Dear colleague,

Averaging frames reduces the random part of a pixel code, while the part that depends on where the signal sits between two converter thresholds stays. The problems below derive that residual bias, show how input noise suppresses it, and end with your pixel.

**Conventions.** Signals, noise and codes are all expressed in electrons at the pixel, written e. The converter is mid-tread with uniform step $q$ and unlimited range: it returns $Q(v)$, the integer multiple of $q$ nearest to its input $v$. The input in one frame is $v=x+n$. The level $x$ is the same in every frame, and $n$ is Gaussian with mean zero and standard deviation $s>0$, independent from frame to frame. All the noise enters before the converter. Angle brackets denote the average over $n$.

## Problem 1: the error without noise

Write the conversion error $\varepsilon(v)=Q(v)-v$ as a Fourier series.

**Solution.** For $-q/2<v<q/2$ the code is zero, so $\varepsilon(v)=-v$. Moving $v$ by $q$ moves the code by $q$, so $\varepsilon$ has period $q$. It is odd, which leaves sine terms with coefficients

$$
c_k=\frac{2}{q}\int_{-q/2}^{q/2}(-v)\sin\frac{2\pi k v}{q}\,dv=(-1)^k\frac{q}{\pi k}.
$$

The integration is by parts: the boundary term gives the result, and the remaining integral of a cosine over whole periods vanishes. Hence, away from the thresholds,

$$
\varepsilon(v)=\sum_{k\ge1}(-1)^k\frac{q}{\pi k}\sin\frac{2\pi k v}{q}.
$$

## Problem 2: the error of the mean code

Find the bias $b(x)=\langle Q(x+n)\rangle-x$.

**Solution.** Since $\langle n\rangle=0$, the bias is $b(x)=\langle\varepsilon(x+n)\rangle$. The partial sums of the sawtooth series are uniformly bounded, and the noise lands exactly on a threshold with probability zero. Dominated convergence therefore allows averaging term by term.

With $a=2\pi k/q$,

$$
\langle\sin a(x+n)\rangle=\sin(ax)\,\langle\cos an\rangle,
$$

because $\langle\sin an\rangle=0$ by symmetry. Let $g(a)=\langle\cos an\rangle$. Integration by parts against the Gaussian gives $g'(a)=-\langle n\sin an\rangle=-as^2g(a)$. With $g(0)=1$ this yields $g(a)=e^{-a^2s^2/2}$. Define

$$
r=e^{-2\pi^2s^2/q^2}.
$$

The $k$-th term is then multiplied by $r^{k^2}$, and

$$
b(x)=\sum_{k\ge1}(-1)^k\frac{q}{\pi k}\,r^{k^2}\sin\frac{2\pi kx}{q}.
$$

## Problem 3: how much noise suffices

Bound $|b(x)|$ for every level $x$, and find a noise that keeps it below a tolerance $\beta>0$. Does the bias vanish at some finite noise?

**Solution.** Each sine is at most 1 in magnitude. Since $0<r<1$ and $k^2\ge k$, we have $r^{k^2}\le r^k$. Summing the logarithmic series gives

$$
|b(x)|\le\frac{q}{\pi}\sum_{k\ge1}\frac{r^k}{k}=-\frac{q}{\pi}\ln(1-r).
$$

The right side is at most $\beta$ when $r\le1-e^{-\pi\beta/q}$, that is, when

$$
s\ge s_\beta=\frac{q}{\pi\sqrt2}\sqrt{-\ln\!\left(1-e^{-\pi\beta/q}\right)}.
$$

For the second question take $x=q/4$. The even terms vanish and the odd ones alternate:

$$
b(q/4)=-\frac{q}{\pi}\left(r-\frac{r^9}{3}+\frac{r^{25}}{5}-\dots\right).
$$

The terms decrease in magnitude, so the bracket exceeds $r-r^9/3>0$. The bias at this level is thus nonzero for every finite $s$. Noise makes it small, and "small" needs a yardstick, which the next problem supplies.

## Problem 4: bias against random error

Average $M$ frames. Find the mean-square error of the result, and the number of frames at which bias and random error are equal.

**Solution.** Let $V(x)$ be the variance of one code. Independent frames give the average a variance $V/M$ and leave its mean at $x+b$, so

$$
E_M^2=b(x)^2+\frac{V(x)}{M}.
$$

To obtain $V$, write $Q-x=n+\varepsilon(x+n)$. Then

$$
V=s^2+2\langle n\,\varepsilon\rangle+\langle\varepsilon^2\rangle-b^2.
$$

Writing $b(x)$ as an integral of $\varepsilon(v)$ over the Gaussian density centred at $x$, and differentiating that density, gives $\langle n\,\varepsilon\rangle=s^2b'(x)$. From Problem 2,

$$
b'(x)=2\sum_{k\ge1}(-1)^k r^{k^2}\cos\frac{2\pi kx}{q}.
$$

The squared error is $v^2$ on the central step, with the Fourier series

$$
\varepsilon(v)^2=\frac{q^2}{12}+\sum_{k\ge1}(-1)^k\frac{q^2}{\pi^2k^2}\cos\frac{2\pi kv}{q}.
$$

Averaging over the noise again multiplies term $k$ by $r^{k^2}$. Together,

$$
V=s^2+\frac{q^2}{12}-b^2+\sum_{k\ge1}(-1)^k r^{k^2}\left(4s^2+\frac{q^2}{\pi^2k^2}\right)\cos\frac{2\pi kx}{q}.
$$

Where $b\ne0$, the two parts of $E_M^2$ are equal at

$$
M_*=\frac{V(x)}{b(x)^2}.
$$

For $M$ well below $M_*$ the bias adds the small fraction $M/M_*$ to the random mean-square error. For $M>M_*$ the bias is the larger part, and further frames cannot bring $E_M$ below $|b|$.

## Problem 5: the pattern left across the array

Suppose that pixel offsets spread the levels $x$ uniformly over a step, and that all pixels share the same $s$. After subtracting each pixel's true level, what rms pattern remains in the limit of infinitely many frames?

**Solution.** What remains in each pixel is $b(x)$. Its average over a step is zero. In the average of $b^2$, products of different sines vanish and each squared sine contributes $1/2$. Therefore

$$
\sigma_{\rm p}=\frac{q}{\pi\sqrt2}\left(\sum_{k\ge1}\frac{r^{2k^2}}{k^2}\right)^{1/2}.
$$

As $s\to0$, $r\to1$ and the sum tends to $\pi^2/6$, which gives $\sigma_{\rm p}\to q/\sqrt{12}$. The full quantisation error then survives as a fixed pattern.

## Problem 6: your pixel

The step is 3 e, the noise 1.5 e, and you average 100 frames. Take a level of 30.75 e, a quarter step above a code. Is the bias negligible beside the random error? Compare a quieter pixel with 0.75 e noise on the same converter.

**Solution.** Here $s=q/2$, so $r=e^{-\pi^2/2}$, which is 0.00719. The formulas above give:

| Quantity | Noise 1.5 e | Noise 0.75 e |
|---|---|---|
| Bias $b$ (e) | −0.00687 | −0.278 |
| Standard deviation of one code, $\sqrt V$ (e) | 1.73 | 1.10 |
| Random error of the average, $\sqrt{V/M}$ (e) | 0.173 | 0.110 |
| Total rms error $E_M$ (e) | 0.173 | 0.299 |
| Equal-error frame count $M_*$ | 6.36 × 10⁴ | 15.7 |
| Residual pattern $\sigma_{\rm p}$ (e) | 0.00486 | 0.197 |

In your pixel the mean code is 30.743 e. The bias is less than a tenth of the random error of the average, and it raises the mean-square error by 0.16 percent. By that yardstick it is negligible at 100 frames. It would equal the random error at the $M_*$ of the first column.

The quieter pixel has already passed its own $M_*$. Its random error is smaller, but its bias more than outweighs the gain: at this level and frame count, the pixel with more noise gives the more accurate average.

The total rms error $E_M$ is plotted against the number of frames $M$ for both noises, with the step held at 3 e and the level at 30.75 e. With few frames the quieter pixel is the more accurate, but its curve soon levels off at its bias $|b|$. The curve for 1.5 e noise crosses below it and keeps falling until it reaches its own, much lower floor.

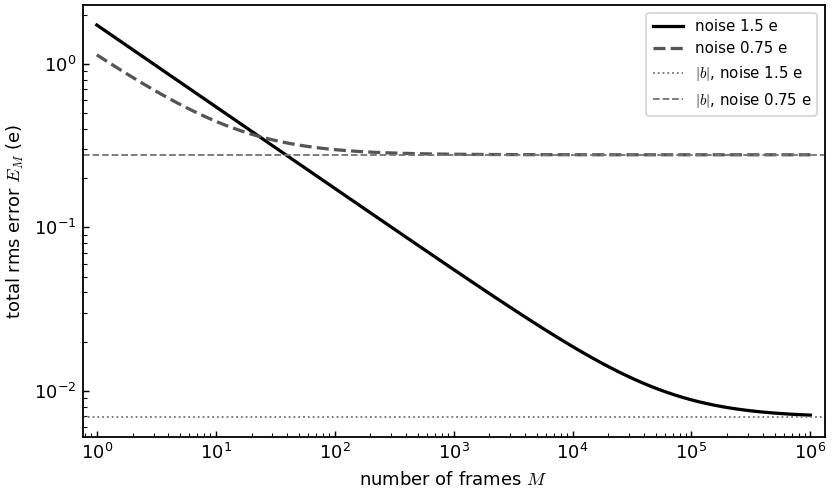

You can also set an absolute target. For a bias of at most 0.01 e at every level, Problem 3 asks for a noise of 1.44 e, or 0.481 steps. Your 1.5 e satisfies it. This is the sense in which noise of about half a step removes the bias: it meets a stated tolerance, while the remainder keeps its sign and size however many frames you add.